# Normalizing the roughness-exponent PSD with a one-mode edge

An edge made of a single cosine, with random frequency and random phase, has a power spectral density (PSD) equal to its variance times the probability density of that frequency. Normalizing the PSD is then the same as making probabilities add up to one, and this fixes the height of the low-frequency plateau in closed form.

## Conventions and general statement

Let $w(y)$ be the displacement of a resist edge from its mean straight position, with $y$ running along an infinitely long line. Angle brackets denote an average over an ensemble of edges. The ensemble is stationary, with $\langle w\rangle=0$, finite variance $\sigma^2=\langle w^2\rangle$ and autocovariance $C(r)=\langle w(y)\,w(y+r)\rangle$.

The frequency $f$ counts cycles per unit length. The PSD is two-sided, has the dimension of length cubed, and is defined by

$$C(r)=\int_{-\infty}^{\infty}\mathrm{PSD}(f)\,e^{2\pi i f r}\,df .\tag{1}$$

Setting $r=0$ shows that the area under the PSD is $\sigma^2$. The roughness-exponent form, with correlation length $\xi>0$ and exponent $H>0$, is

$$\mathrm{PSD}(f)=\frac{P_0}{\left[1+(2\pi f\xi)^2\right]^{H+1/2}} .\tag{2}$$

The general statement is that its area equals $\sigma^2$ when

$$P_0=2\sqrt{\pi}\,\sigma^2\xi\,\frac{\Gamma(H+\tfrac12)}{\Gamma(H)} ,\tag{3}$$

where $\Gamma$ is Euler's gamma function.

## The one-mode model

Each edge in the model ensemble is one cosine of fixed amplitude:

$$w(y)=\sqrt2\,\sigma\cos(2\pi\nu y+\varphi).$$

The phase $\varphi$ is uniform on $[0,2\pi)$. The frequency $\nu$ is independent of the phase and has an even probability density $p(\nu)$.

The product of the displacements at two points is

$$w(y)\,w(y+r)=\sigma^2\left[\cos(2\pi\nu r)+\cos\big(2\pi\nu(2y+r)+2\varphi\big)\right].$$

The phase average removes the second term, and the frequency average leaves

$$C(r)=\sigma^2\int_{-\infty}^{\infty}p(\nu)\cos(2\pi\nu r)\,d\nu .$$

The variance is therefore $\sigma^2$ for any choice of $p$. Because $p$ is even, the cosine may be replaced by $e^{2\pi i\nu r}$, and comparison with Eq. (1) gives

$$\mathrm{PSD}(f)=\sigma^2\,p(f).\tag{4}$$

### Drawing the frequency

We draw the dimensionless frequency $u=2\pi\nu\xi$ in two steps. First we draw a positive number $s$ from the gamma density

$$g(s)=\frac{s^{H-1}e^{-s}}{\Gamma(H)} .$$

Then we draw $u$ from a Gaussian with zero mean and variance $1/(2s)$:

$$q(u\mid s)=\sqrt{\frac{s}{\pi}}\;e^{-su^2}.$$

For $H>0$ both densities integrate to one, so no adjustable prefactor remains.

### Solution

The density of $u$ is the Gaussian averaged over $s$. Rescaling the integration variable by $1+u^2$ turns this average into Euler's integral:

$$q(u)=\frac{1}{\sqrt\pi\,\Gamma(H)}\int_0^\infty s^{H-1/2}e^{-s(1+u^2)}\,ds=\frac{\Gamma(H+\tfrac12)}{\sqrt\pi\,\Gamma(H)}\,\frac{1}{(1+u^2)^{H+1/2}} .\tag{5}$$

Changing variable from $u$ to frequency gives $p(f)=2\pi\xi\,q(2\pi f\xi)$, and Eq. (4) becomes

$$\mathrm{PSD}(f)=\sigma^2\cdot2\pi\xi\cdot\frac{1}{\sqrt\pi}\cdot\frac{\Gamma(H+\tfrac12)}{\Gamma(H)}\cdot\frac{1}{\left[1+(2\pi f\xi)^2\right]^{H+1/2}} .\tag{6}$$

This is the shape of Eq. (2) with the plateau of Eq. (3). Each factor of $P_0$ has its own origin:

- $\sigma^2$ is the mean square of the cosine.
- $2\pi\xi$ is the Jacobian $du/d\nu$.
- $1/\sqrt\pi$ comes from normalizing the Gaussian.
- $\Gamma(H+\tfrac12)/\Gamma(H)$ equals $\langle\sqrt s\rangle$, and enters because the peak height of the Gaussian is proportional to $\sqrt s$.

## Why $H$ measures jaggedness

Take two points a distance $r>0$ apart and write $x=r/\xi$. At fixed $s$, the Gaussian average of $\cos(ux)$ is $e^{-x^2/(4s)}$. Averaging over $s$ gives

$$C(r)=\frac{\sigma^2}{\Gamma(H)}\int_0^\infty s^{H-1}e^{-s-x^2/(4s)}\,ds=\sigma^2\,\frac{2^{1-H}}{\Gamma(H)}\,x^H K_H(x),\tag{7}$$

where $K_H$ is the modified Bessel function of the second kind.

The mean-square difference between the two displacements is $D(r)=2[\sigma^2-C(r)]$. With the substitution $t=x^2/(4s)$ it reads

$$D(r)=\frac{2\sigma^2}{\Gamma(H)}\left(\frac x2\right)^{2H}\int_0^\infty t^{-H-1}\left(1-e^{-t}\right)e^{-x^2/(4t)}\,dt .$$

For $0<H<1$ the integral has a finite limit as $x\to0$, which integration by parts shows to be $\Gamma(1-H)/H$. Hence

$$D(r)\simeq2\sigma^2\,\frac{\Gamma(1-H)}{\Gamma(1+H)}\left(\frac{r}{2\xi}\right)^{2H},\qquad r\to0 .\tag{8}$$

The root-mean-square (rms) difference scales as $r^H$. The rms slope of the chord between the points, $\sqrt{D}/r$, grows as $r^{H-1}$ when they approach each other, and a smaller $H$ makes this divergence stronger. Each model edge is a smooth cosine, so the divergence is a property of the ensemble average.

## Comparison with the general statement

Now take any stationary edge whose PSD has the form of Eq. (2). Substituting $u=2\pi f\xi$ and then $t=1/(1+u^2)$ on each half-axis turns the area into a beta integral:

$$\sigma^2=\frac{P_0}{2\pi\xi}\int_0^1t^{H-1}(1-t)^{-1/2}\,dt=\frac{P_0}{2\pi\xi}\,\frac{\sqrt\pi\,\Gamma(H)}{\Gamma(H+\tfrac12)} .$$

Solving for $P_0$ gives Eq. (3), in agreement with the one-mode model.

The two derivations also have the same range. The tail of Eq. (2) goes as $|f|^{-2H-1}$, so the area diverges for $H\le0$. In the model, $s^{H-1}e^{-s}$ cannot be normalized at $s=0$ for those same values.

To pass from one mode to many, add $M$ independent copies of the model edge and divide by $\sqrt M$. Cross terms between different copies average to zero, so $C(r)$ and $P_0$ are unchanged. The fourth moment does change. One cosine has $\langle w^4\rangle=\tfrac32\sigma^4$, and the sum has

$$\langle w^4\rangle=\frac{\tfrac32M+3M(M-1)}{M^2}\,\sigma^4=\left(3-\frac{3}{2M}\right)\sigma^4 .$$

Edges with different displacement distributions thus share the same PSD, and one mode is enough to reproduce its normalization.

## Numbers for a jagged electron-beam resist edge

We model the edge with the assumed parameters $H$ = 0.3, $\sigma$ = 1.5 nm and $\xi$ = 20 nm. All results below belong to this model edge.

The ratio of gamma functions is $\langle\sqrt s\rangle$ = 0.3892, and Eq. (3) gives **$P_0$ = 62.08 nm³**. For two points 2 nm apart, Eq. (7) gives an rms difference $\sqrt D$ of 1.032 nm, and the short-distance law of Eq. (8) gives 1.039 nm.

The table compares this edge with $H=\tfrac12$ and $H=1$ at the same $\sigma$ and $\xi$. Its last column is $\sigma^2$ divided by the numerically integrated area of $[1+(2\pi f\xi)^2]^{-H-1/2}$.

| $H$ | $P_0/(\sigma^2\xi)$ | $P_0$ from the one-mode model (nm³) | $P_0$ from numerical integration (nm³) |
|---|---|---|---|
| 0.3 | 1.380 | 62.08 | 62.08 |
| $1/2$ | $2$ | 90.00 | 90.00 |
| $1$ | $\pi$ | 141.4 | 141.4 |

The prefactor has to match the exponent. Combining the plateau $2\sigma^2\xi$ of the $H=\tfrac12$ row with the shape for $H$ = 0.3 gives an area of 1.45 times $\sigma^2$. That spectrum describes an rms roughness of 1.81 nm instead of 1.5 nm.

Compared with the spectra for $H=\tfrac12$ and $H=1$, plotted at the same $\sigma$ = 1.5 nm and $\xi$ = 20 nm, the spectrum for $H$ = 0.3 has a lower plateau and falls more slowly beyond $f=1/(2\pi\xi)$. All three have the area $\sigma^2$, so the variance gained in the tail is taken from the low frequencies. The mismatched spectrum starts on the $H=\tfrac12$ plateau and lies above the correct one by the factor 1.45 at every frequency.

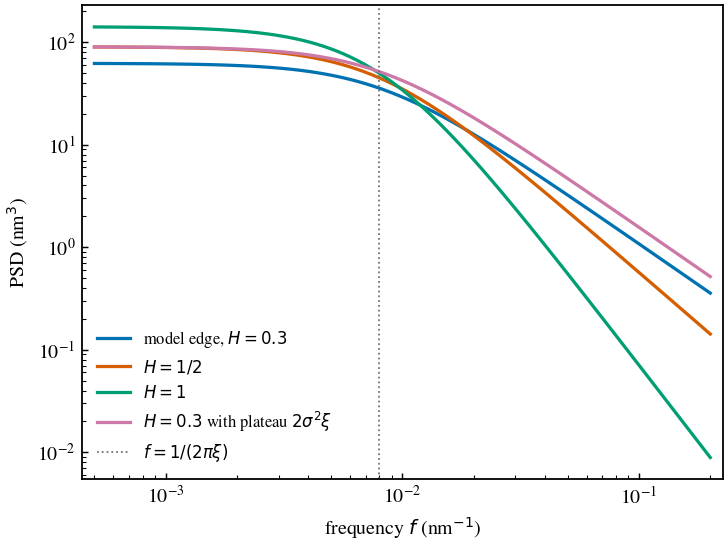

### Variance outside a finite band

Equation (3) refers to the area over all frequencies. An ideal low-pass filter that keeps $|f|\le f_c$ removes a fraction $T$ of the variance. By Eq. (4), $T$ is the probability that the drawn frequency lies outside the band:

$$T=2\int_{u_c}^\infty q(u)\,du,\qquad u_c=2\pi f_c\xi .$$

For $u\ge u_c$ we have $u^2<1+u^2\le u^2(1+u_c^{-2})$. Inserting these bounds into Eq. (5) and integrating gives

$$\frac{T_+}{(1+u_c^{-2})^{H+1/2}}<T<T_+,\qquad T_+=\frac{\Gamma(H+\tfrac12)}{\sqrt\pi\,\Gamma(H+1)}\,u_c^{-2H}.$$

For an assumed cutoff $f_c$ = 0.25 nm⁻¹, $u_c$ is 31.4, and the bounds place $T$ between 9.243% and 9.250%. The filtered edge has an rms roughness $\sigma\sqrt{1-T}$ of 1.43 nm. Inserting this filtered value in Eq. (3), with $\xi$ and $H$ unchanged, gives a plateau that is too low by the fraction $T$: 56.3 nm³ instead of 62.1 nm³.